Bottleneck time of overdamped electrostatic pull-in

1. Premises and conventions

A rigid, conducting armature moves by a displacement x towards a fixed parallel electrode. The gap at x = 0 is g, so the gap at displacement x is g − x. The following premises define the model.

(a) The suspension is linear with stiffness k, and its restoring force is −kx.
(b) The damping force is −b dx/dt with a constant coefficient b.
(c) The inertial force is set to zero. Section 6 gives its size relative to the damping force along the resulting trajectory.
(d) The electrode area A is an effective constant that accounts for the perforation. Fringing fields are omitted, and the permittivity of the air is set equal to ε₀.
(e) At t = 0 the voltage steps to V and then stays constant across the gap.
(f) The motion starts at x₀, with 0 ≤ x₀ < g/3, and ends at a mechanical stop x₁, with g/3 < x₁ < g. Both positions are held fixed when the overdrive is varied.

The closing time T is the time from x₀ to x₁. The overdrive e > 0 is defined by V = V_PI(1 + e), where V_PI is the static pull-in voltage. The symbol ln denotes the natural logarithm.

2. Equation of motion and pull-in voltage

At constant voltage the attractive force is the derivative of the co-energy CV²/2 with respect to x, where C = ε₀A/(g − x). It equals ε₀AV²/[2(g − x)²]. The force balance is therefore

b dx/dt = −kx + ε₀AV²/[2(g − x)²].   (1)

With u = x/g, an equilibrium requires

ε₀AV²/(2kg³) = u(1 − u)².   (2)

The derivative of the right-hand side is (1 − u)(1 − 3u). On 0 ≤ u < 1 it is positive below u = 1/3 and negative above, so the right-hand side has its maximum, 4/27, at u = 1/3. Equation (2) has a solution in this interval if and only if its left-hand side does not exceed 4/27. The limiting voltage is

V_PI = √[8kg³/(27ε₀A)].   (3)

Now let τ = kt/b. Dividing (1) by kg and inserting (3) gives

du/dτ = f(u),  f(u) = −u + (4/27)(1 + e)²/(1 − u)².   (4)

3. The closing time as an integral

The cubic in (2) has a double contact with its maximum:

4/27 − u(1 − u)² = (u − 1/3)²(4/3 − u).   (5)

Expanding the right-hand side confirms this identity. Define w = u − 1/3 and

δ = (4/27)[(1 + e)² − 1] = (4/27)(2e + e²).   (6)

Since 4/3 − u = 1 − w and 1 − u = 2/3 − w, equation (4) becomes

f = [w²(1 − w) + δ]/(2/3 − w)².   (7)

For 0 ≤ u < 1 one has 1 − w > 0. With δ > 0 the numerator is positive, so the armature moves steadily towards the stop without reversing. Time can then be obtained by integrating over position. With p = 1/3 − x₀/g > 0 and r = x₁/g − 1/3 > 0,

T = (b/k) ∫ from −p to r of (2/3 − w)²/[w²(1 − w) + δ] dw.   (8)

4. Leading behaviour for small overdrive

Substitute w = √δ s in (8) and multiply by √δ:

√δ kT/b = ∫ from −p/√δ to r/√δ of (2/3 − √δ s)²/[1 + s²(1 − √δ s)] ds.   (9)

As e → 0, δ → 0 and the limits tend to −∞ and +∞. At each fixed s the integrand tends to (4/9)/(1 + s²).

The limit may be taken under the integral if the integrand has an integrable bound that does not depend on δ. Throughout the path −1/3 ≤ w < 2/3. Hence (2/3 − w)² ≤ 1 and 1 − w > 1/3, and the integrand in (9) is at most 1/(1 + s²/3). This bound has a finite integral over the whole line. The dominated convergence theorem therefore gives

√δ kT/b → (4/9) ∫ from −∞ to +∞ of ds/(1 + s²) = 4π/9.   (10)

By (6), δ/e → 8/27. Dividing 4π/9 by √(8e/27) yields

T ≃ 2πb/[k√(6e)] as e → 0⁺,   (11)

where ≃ means that the ratio of the two sides tends to 1.

The same coefficient follows from the velocity near u = 1/3. Differentiation of (4) gives

f(1/3) = (2e + e²)/3,  f′(1/3) = 2e + e²,  f″(1/3) = (9/2)(1 + e)².

In a region where w is of order √e, the terms of order e are

f ≈ 2e/3 + (9/4)w².   (12)

The linear term is of order e√e there and does not enter at this order. Integrating 1/f from (12) over all w gives π/√(3e/2) = 2π/√(6e), in agreement with (11).

5. Where the time is spent, and the role of the starting point

Choose any fixed distance η smaller than both p and r. Outside |w| ≤ η, dropping δ from the denominator of (8) increases the integrand. The time spent there is thus bounded by an integral that is finite and independent of e. Since T diverges, the fraction of T spent within |x − g/3| ≤ ηg tends to 1. This holds for every such η.

The scaled form (9) also gives a width. The interval |s| ≤ 1 contributes (4/9)(π/2) to the limit (10), which is half of the total. To leading order, half of the closing time is therefore spent within

|x − g/3| ≤ g√δ.   (13)

If e is small enough that the position (14) is not below x₀, the slowest point follows from f′(u) = 0:

x_slow = g[1 − (2/3)(1 + e)^(2/3)].   (14)

It lies below g/3 and tends to g/3 as e → 0.

To compare two starting points below g/3, let their distances from g/3 be p₁g and p₂g, with p₁ > p₂ > 0. Their closing times differ by the time needed to travel from the first to the second. With y = −w, this difference is

ΔT = (b/k) ∫ from p₂ to p₁ of (2/3 + y)²/[y²(1 + y) + δ] dy.   (15)

The interval excludes y = 0, so δ can be set to zero in the limit. Partial fractions give

(2/3 + y)²/[y²(1 + y)] = 4/(9y²) + 8/(9y) + 1/[9(1 + y)],   (16)

and integration yields

ΔT → (b/k){(4/9)(1/p₂ − 1/p₁) + (8/9)ln(p₁/p₂) + (1/9)ln[(1 + p₁)/(1 + p₂)]}.   (17)

This limit is finite, whereas T grows as 1/√e. The starting point consequently drops out of the leading term, provided it is a fixed point below g/3. For finite e, the positive δ in (15) makes ΔT smaller than the limit (17).

The condition on the starting point is necessary. A start exactly at g/3 replaces the lower limit in (9) by zero and halves the coefficient in (11). A fixed start above g/3 avoids w = 0, and its closing time remains bounded as e → 0.

6. Size of the inertial force

Let m be the moving mass. Along a solution of (4), dx/dt = (gk/b)f and d²x/dt² = (gk²/b²)f f′. The ratio of inertial to damping force is therefore

m(d²x/dt²)/(b dx/dt) = (mk/b²)f′(u),   (18)

f′(u) = −1 + (8/27)(1 + e)²/(1 − u)³.   (19)

Since f′ increases with u, its largest magnitude on the path occurs at one of the two ends. Equation (18) thus provides a consistency test of premise (c) along the overdamped trajectory.

7. Numerical illustration: a perforated nickel armature in air

Consider a model perforated nickel armature in air, treated as the rigid conductor of Section 1. The prescribed geometry is g = 3 µm, A = 0.12 mm², x₀ = 0 and x₁ = 2 µm. The lumped parameters are assumed: stiffness k = 2 N/m, damping coefficient b = 0.002 kg/s and moving mass m = 10⁻⁸ kg. The results below belong to this model.

Equation (3) gives V_PI = 3.88 V. For an overdrive e = 0.01, the applied voltage is V = 3.919 V. The time scale is b/k = 1 ms, and (11) gives

T ≃ 2πb/[k√(6e)] = 25.7 ms.

Numerical integration of (8) with the same parameters gives T = 23.0 ms. The leading term exceeds this value by 11 percent.

The plot below shows the closing time from the integral (8) and from the leading term (11) against the overdrive, with x₀ = 0, x₁ = 2 µm and b/k = 1 ms held fixed. The two curves merge towards small e, where both follow the 1/√e law. Towards large e the integral falls increasingly below the leading term.

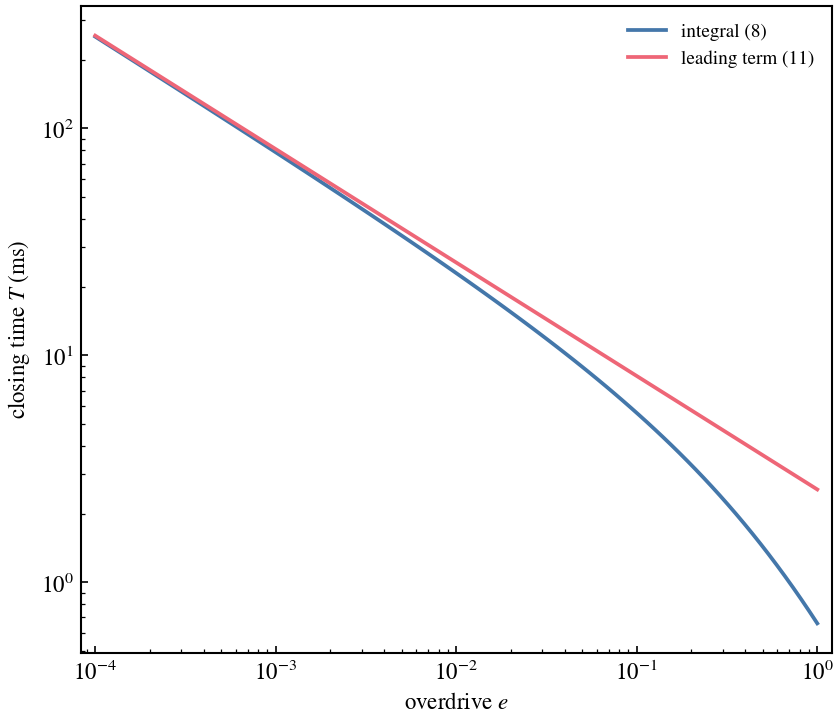

The bottleneck is centred on g/3 = 1 µm, and its half-width from (13) is g√δ = 0.164 µm. Integration over this interval gives 12.8 ms, or 56 percent of the integrated closing time.

Moving the start from x₀ = 0 to x₀ = 0.3 µm shortens the integrated closing time by 0.870 ms. The zero-overdrive limit (17) for this difference is 0.897 ms.

Finally, the largest magnitude of the force ratio (18) on the path from x₀ = 0 occurs at the stop and equals 0.036. For this model, the closing time predicted by the bottleneck formula is 25.7 ms.